\section*{Pressure response of a dissociating HCl flame}

\subsection*{Question}

Stoichiometric H$_2$ and Cl$_2$ enter an adiabatic burner at 300 K and 1 bar and burn to HCl. The burnt gas is a model gas of HCl, H and Cl in the equilibrium HCl = H + Cl. The formation of H$_2$ from the fragments is left out of the model until part (e), and that of Cl$_2$ throughout.

\begin{enumerate}
\item[(a)] Derive the response of the flame temperature to pressure at fixed enthalpy, and an upper bound on it. (6 marks)
\item[(b)] The pressure is changed to 2 bar, or to 0.5 bar. (4 marks)
\item[(c)] The feed is preheated to 600 K. (4 marks)
\item[(d)] The feed receives 0.2 mol of N$_2$ per mole of HCl formed. (5 marks)
\item[(e)] The hydrogen atoms are bound as H$_2$, so that the equilibrium is HCl = $\tfrac12$H$_2$ + Cl. (5 marks)
\end{enumerate}

Each of the parts (b) to (e) changes one condition of the reference flame. Predict the sign and size of the effect by reasoning, then calculate it.

\subsection*{Data and conventions}

All amounts refer to one mole of HCl before dissociation, and $a$ is the dissociated fraction. The gases are ideal, the standard pressure is $P^\circ=$ 1 bar, and the burner exchanges neither heat nor shaft work. Kinetic energy is left out of the energy balance.

The model has these assumed parameters: dissociation enthalpy $D=$ 430 kJ/mol, dissociation entropy $S=$ 100 J/(mol K), frozen heat capacity $C=$ 36 J/(mol K), and heat of combustion $q=$ 92 kJ/mol at $T_0=$ 300 K. The heat capacities are constant, and those of H and Cl add up to that of HCl. Hence $C$ does not depend on $a$, and $D$ and $S$ do not depend on $T$. The numerical results belong to this model.

\subsection*{(a) The response and its bound}

The gas contains $1-a$ mol of HCl and $a$ mol each of H and Cl, in total $1+a$ mol. The law of mass action gives
\begin{equation}
K(T)=\frac{a^2}{1-a^2}\,\frac{P}{P^\circ},\qquad \ln K=-\frac{D}{RT}+\frac{S}{R}.
\label{eq:K}
\end{equation}
The logarithm of $a^2/(1-a^2)$ has the derivative $2/[a(1-a^2)]$. With van 't Hoff's law, $d\ln K=D\,dT/(RT^2)$, a small change obeys
\begin{equation}
da=b\left(\frac{D}{RT^2}\,dT-d\ln P\right),\qquad b=\frac{a(1-a^2)}{2}.
\label{eq:da}
\end{equation}
For the dissociation of a molecule A$_2$ into two atoms A the mass-action quotient has an additional constant factor 4, which drops out of the derivative, so equation \eqref{eq:da} holds there too.

The enthalpy balance of the flame is
\begin{equation}
C(T-T_0)+Da=q .
\label{eq:H}
\end{equation}
At fixed enthalpy, $C\,dT+D\,da=0$. Inserting \eqref{eq:da} gives
\begin{equation}
s\equiv\left(\frac{\partial T}{\partial\ln P}\right)_H=\frac{Db}{C_e},\qquad C_e=C+\frac{D^2b}{RT^2}.
\label{eq:s}
\end{equation}
Since $Db=(C_e-C)RT^2/D$, the response can be written as
\begin{equation}
s=B\left(1-\frac{C}{C_e}\right)<B,\qquad B=\frac{RT^2}{D}.
\label{eq:B}
\end{equation}
The premises of the strict bound are $D>0$, $C>0$ and $0<a<1$. The response is positive: pressure suppresses dissociation, and the enthalpy thus released heats the gas. The heating in turn favours dissociation, and this feedback sets the bound.

\textbf{Reference flame.} Equations \eqref{eq:K} and \eqref{eq:H} together give $T=$ 2611 K and $a=$ 0.0205. Equation \eqref{eq:s} then gives $C_e=$ 69.3 J/(mol K) and $s=$ 63.4 K per unit of $\ln P$. The bound is $B=$ 132 K, so the flame reaches the fraction 0.481 of it.

\subsection*{(b) Changed pressure}

\textbf{Reasoning.} Because $s>0$, the flame becomes hotter at the higher pressure and cooler at the lower one. For a finite step, the bound is written as $D\,dT/(RT^2)<d\ln P$ and integrated from $(T_1,P_1)$ to a higher pressure $P_2$:
\begin{equation}
\frac{1}{T_1}-\frac{1}{T_2}<\frac{R}{D}\ln\frac{P_2}{P_1}.
\label{eq:finite}
\end{equation}
At 2 bar the temperature must therefore stay below 2706 K. For the step down, the reference flame is the state of higher pressure, and the same inequality keeps the temperature at 0.5 bar above 2523 K. The linear estimate $s\ln(P_2/P_1)$ predicts a shift of 43.9 K in either direction.

\textbf{Calculation.} Solving \eqref{eq:K} and \eqref{eq:H} again gives 2653 K at 2 bar, a rise of 42.1 K, and 2566 K at 0.5 bar, a fall of 45.5 K. Both temperatures lie within their bounds. The fall exceeds the rise, in line with the response $s$, which is 67.7 K at the lower pressure and 58.0 K at the higher one.

The flame temperature $T$ is plotted against pressure for the undiluted feed entering at 300 K, together with the linear estimate and the bound \eqref{eq:finite}, both drawn from the reference flame at 1 bar. The calculated curve stays below the bound at higher pressures and above it at lower ones. It bends away below the linear estimate on both sides, and at high pressure it flattens towards the temperature without dissociation, $T_0+q/C=$ 2856 K, which the linear estimate overshoots.

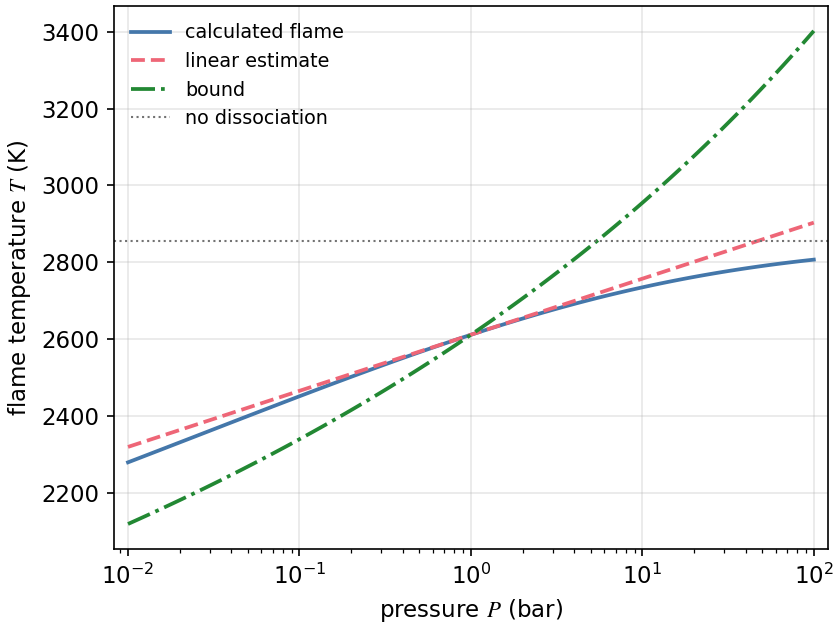

\subsection*{(c) Preheated feed}

\textbf{Reasoning.} With an assumed feed heat capacity of 32 J/(mol K), preheating adds the enthalpy $\Delta h=$ 9.60 kJ/mol to the right-hand side of \eqref{eq:H}. At fixed pressure, \eqref{eq:da} gives $da=bD\,dT/(RT^2)$, and the balance $C\,dT+D\,da=dh$ becomes
\begin{equation}
\left(\frac{\partial T}{\partial h}\right)_P=\frac{1}{C_e}.
\label{eq:preheat}
\end{equation}
The temperature rises, by about $\Delta h/C_e=$ 138 K. Without a change in dissociation the rise would be $\Delta h/C=$ 267 K.

The effective heat capacity $C_e$ itself grows during preheating if $b/T^2$ grows. From \eqref{eq:da}, this requires
\begin{equation}
\frac{D(1-3a^2)}{RT}>4 .
\label{eq:grow}
\end{equation}
The left-hand side decreases as $T$ and $a$ rise, so a test at the hot end covers the whole path. There it equals 18.8. The linear estimate is therefore an upper limit on the rise.

The pressure response also grows. This follows from
\begin{equation}
\frac1s=\frac{C}{Db}+\frac{D}{RT^2},
\label{eq:inverse}
\end{equation}
where both terms decrease: $T$ rises, and $b$ rises with $a$ as long as $a<1/\sqrt3$.

\textbf{Calculation.} The preheated flame has $T=$ 2737 K, a rise of 126 K, and $a=$ 0.0322. Its response is $s=$ 82.6 K, against 63.4 K in the reference flame. The bound has risen to 145 K.

\subsection*{(d) Added nitrogen}

\textbf{Reasoning.} Nitrogen is inert in the model, enters at $T_0$ and has the assumed heat capacity $c=$ 34 J/(mol K). With $m$ mol of it, the heat capacity is $C_m=C+mc$ and the total amount is $1+a+m$. The equilibrium condition becomes
\begin{equation}
K=\frac{a^2}{(1-a)(1+a+m)}\,\frac{P}{P^\circ},\qquad
\frac1{b_m}=\frac2a+\frac1{1-a}-\frac1{1+a+m},
\label{eq:dil}
\end{equation}
where $1/b_m$ is the derivative of $\ln K$ with respect to $a$ at fixed $P$ and $m$. The steps of part (a) apply with $b_m$ and $C_m$ in place of $b$ and $C$. The bound keeps its form $RT^2/D$.

At the start of the dilution, equilibrium and enthalpy balance give
\begin{equation}
\left(\frac{\partial T}{\partial m}\right)_{m=0}=-\frac{1}{C_e}\left[c(T-T_0)+\frac{Db}{1+a}\right].
\label{eq:dTdm}
\end{equation}
Both terms cool the flame: nitrogen takes up heat, and the lower partial pressures favour dissociation. The linear estimate is a fall of 239 K.

The fraction $a$ is subject to two opposing effects. Per unit of $m$, cooling lowers $\ln K$ by 9.07, while dilution contributes $1/(1+a)=$ 0.980 in favour of dissociation. Cooling prevails, and $a$ falls. A smaller $a$ and a larger $m$ both reduce $b_m$ in the range $a<1/\sqrt3$. With $C_m$ larger and $T$ lower, equation \eqref{eq:inverse}, written with $b_m$ and $C_m$, predicts a weaker pressure response.

\textbf{Calculation.} The diluted flame has $T=$ 2368 K, a fall of 243 K, and $a=$ 0.00810. The response drops to $s=$ 29.6 K and the bound to 108 K. The flame now reaches the fraction 0.273 of its bound.

\subsection*{(e) Hydrogen bound as H$_2$}

\textbf{Reasoning.} Let the dissociation of H$_2$ into two H atoms have the assumed enthalpy 440 kJ/mol and entropy 110 J/(mol K), and let H$_2$ have the heat capacity of two H atoms. Half of these values is subtracted from $D$ and $S$. The new reaction thus has $D'=$ 210 kJ/mol and $S'=$ 45 J/(mol K), with $C$ unchanged. The total amount is $1+a/2$, and
\begin{equation}
K'=\frac{a^{3/2}}{(1-a)(2+a)^{1/2}}\left(\frac{P}{P^\circ}\right)^{1/2},\qquad
b'=\frac{a(1-a)(2+a)}{3}.
\label{eq:H2}
\end{equation}
The pressure now enters $\ln K'$ with the factor $\tfrac12$, the increase in amount per mole dissociated. The steps of part (a) give
\begin{equation}
s'=\frac{\tfrac12D'b'}{C+D'^2b'/(RT^2)}<B'=\frac{RT^2}{2D'} .
\label{eq:s2}
\end{equation}
At equal temperature the bound changes by the factor $D/(2D')=$ 1.02: the pressure effect is halved, and so, nearly, is the enthalpy.

The temperature itself changes too. At the reference temperature the new equilibrium would absorb $D'a=$ 14.9 kJ/mol, against $Da=$ 8.80 kJ/mol before. Since the absorbed heat and $C(T-T_0)$ both increase with $T$, the enthalpy balance can close at a lower temperature alone. The flame cools, which lowers the bound in proportion to $T^2$.

\textbf{Calculation.} The new flame has $T=$ 2523 K, a fall of 88.2 K, and $a=$ 0.0570. The bound is $B'=$ 126 K, so the cooling outweighs the factor $D/(2D')$. The response is $s'=$ 58.0 K.

\subsection*{Summary of the calculated states}

\begin{center}
\begin{tabular}{lcccc}
\hline
Condition & $T$ (K) & $a$ & $s$ (K) & bound (K)\\
\hline
Reference & 2611 & 0.0205 & 63.4 & 132\\
2 bar & 2653 & 0.0169 & 58.0 & 136\\
0.5 bar & 2566 & 0.0243 & 67.7 & 127\\
Preheated feed & 2737 & 0.0322 & 82.6 & 145\\
Added N$_2$ & 2368 & 0.00810 & 29.6 & 108\\
H bound as H$_2$ & 2523 & 0.0570 & 58.0 & 126\\
\hline
\end{tabular}
\end{center}